Spin–orbit multiplets: limits and scaling of the Landé interval rule

1. Model and conventions

Two angular momenta b and c, in units of ħ, couple to a total a. Their quantum numbers b, c ≥ 1/2 are fixed, and a runs from |b−c| to b+c in unit steps. The Hamiltonian is H = A b·c, where A is an energy.

Squaring a = b + c gives

⟨b·c⟩ = −X/2, X = b(b+1) + c(c+1) − a(a+1).

The 6j symbol follows from the scalar-product theorem for tensor operators. With reduced elements ⟨b‖b‖b⟩ = √[b(b+1)(2b+1)], and likewise for c, it reads

⟨b·c⟩ = (−1)^s {a b c; 1 c b} ⟨b‖b‖b⟩⟨c‖c‖c⟩, s = a+b+c.

Solving for the symbol gives

{a b c; 1 c b} = (−1)^(s+1) 2X / √[2b(2b+1)(2b+2) 2c(2c+1)(2c+2)].

The energy is E(a) = −AX/2. Since b and c are fixed, the difference of neighbouring levels keeps the a(a+1) part:

E(a) − E(a−1) = A[a(a+1) − (a−1)a]/2 = A a.

This is the Landé interval rule.

2. Dimensional analysis

A is the one energy in H, so E/A is a pure function of a, b and c. Doubling A doubles every gap and leaves gap ratios unchanged. Temperature T adds one dimensionless group, kB T/A.

3. Regimes of a

Take b ≥ c from here on; otherwise swap them. The end levels are

E(b−c) = −A c(b+1), E(b+c) = A bc.

Summing gaps over k steps gives the energy distance from each end:

from the bottom: A[k(b−c+1) + k(k−1)/2]
from the top: A[k(b+c) − k(k−1)/2]

The first term is linear in k, and the second is its correction. The energy changes sign at X = 0, which is the crossover

a₀ = −1/2 + √[b(b+1) + c(c+1) + 1/4].

4. One large momentum

Set B = b+1/2 and a = b+m, with m from −c to c. Then

⟨b·c⟩ = Bm + [m² − c(c+1)]/2.

For large B at fixed c, the levels form a ladder of spacing AB. Dividing by the reduced elements gives, through the first correction in 1/B,

{a b c; 1 c b} ≈ (−1)^s {m + [m² − c(c+1)]/(2B)} / √[2B c(c+1)(2c+1)].

For m ≠ 0 the symbol falls as B^(−1/2); for m = 0 it falls as B^(−3/2). The two terms are equal in size at

B = [c(c+1) − m²]/(2|m|).

The regime of c shows in the gaps, which run from A(b−c+1) to A(b+c). Their spread divided by the midpoint AB is (2c−1)/B. At c = 1/2 there is a single gap AB. The spread reaches the midpoint at c = (B+1)/2.

5. All momenta large

Set C = c+1/2 and P = a+1/2, and define an angle by

cos θ = (P² − B² − C²)/(2BC).

Then ⟨b·c⟩ = BC cos θ + 1/8. Expanding the square roots in 1/B² and 1/C² gives

{a b c; 1 c b} ≈ (−1)^s {cos θ [1 + 1/(8B²) + 1/(8C²)] + 1/(8BC)} / [2√(BC)].

If B, C and P grow by a factor λ at fixed cos θ ≠ 0, the symbol falls as 1/λ and the relative correction as 1/λ². The constant correction equals the leading term in size at |cos θ| = 1/(8BC).

6. Cold and hot regimes

Let A > 0, and let U be the thermal mean energy of the multiplet. The first gap is Δ = A(b−c+1). Keeping the two lowest levels gives the cold regime, kB T ≪ Δ:

U ≈ −A c(b+1) + Δ [(2(b−c)+3)/(2(b−c)+1)] exp(−Δ/kB T).

In the hot regime, H has zero trace and its mean square over all states is A² b(b+1)c(c+1)/3. Expanding the Boltzmann factor gives

U ≈ −A² b(b+1)c(c+1)/(3kB T).

This hot law, extrapolated, meets the ground energy at the crossover

T× = A b(c+1)/(3kB).

At fixed T, small A is therefore the hot regime and large A the cold one.

7. Numbers for Nd³⁺

Model a Nd³⁺ dopant in an oxide film as an isolated ⁴I term, with no crystal field in H. The label means b = L = 6 and c = S = 3/2, with a = J. The coupling A = 40 meV is an assumed parameter, so the energies below belong to the model.

J = 9/2: 6j = −0.116, E = −420 meV
J = 11/2: 6j = 0.0552, E = −200 meV
J = 13/2: 6j = 0.0166, E = 60.0 meV
J = 15/2: 6j = −0.0994, E = 360 meV

The gaps are 220, 260 and 300 meV, in the ratio 11:13:15 for any A > 0.

The sign change lies at J = 6.28, between 11/2 and 13/2. The gap spread is 0.308 of the midpoint; it would reach the midpoint at S = 3.75. For m = 1/2 the ladder crossover is B = 3.50, below the actual B = 13/2.

For J = 9/2, the leading large-momentum form gives −0.1133, the corrected form −0.1159 and the full formula −0.1160.

The thermal crossover is T× = 2320 K. At 300 K the model is on the cold side: the population of J = 11/2 relative to J = 9/2 is 2.42 × 10⁻⁴.

−U, the thermal mean energy with its sign reversed, is plotted against T on logarithmic axes for L = 6, S = 3/2 and A = 40 meV, together with the cold and hot forms. The full result follows the two-level form at low T and approaches the 1/T law at high T. The extrapolated hot law meets the ground energy at T×, where the full −U lies below both approximations.

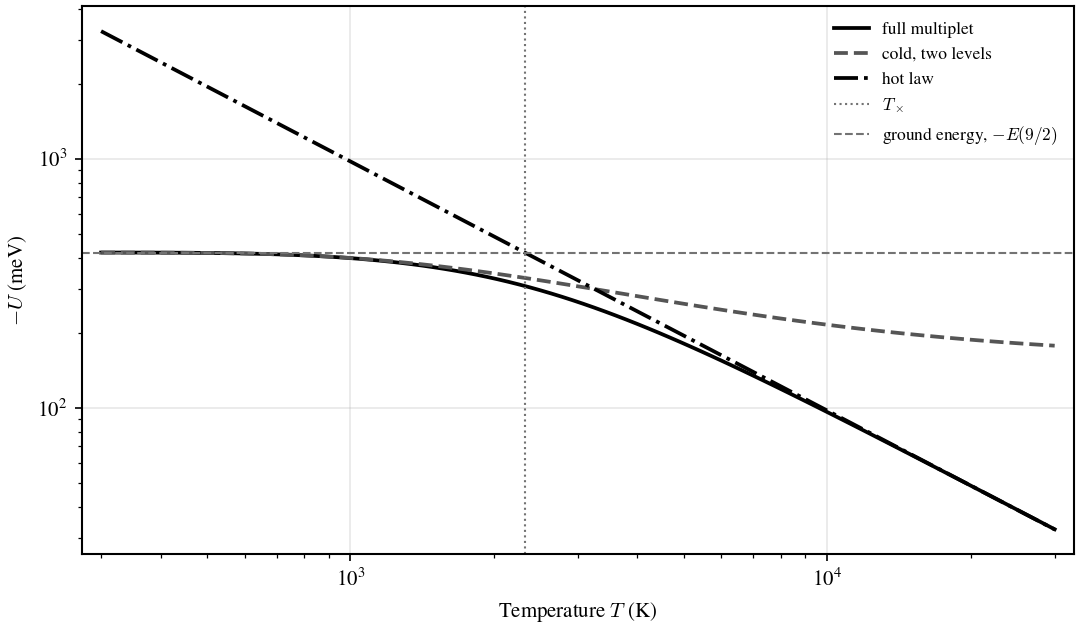

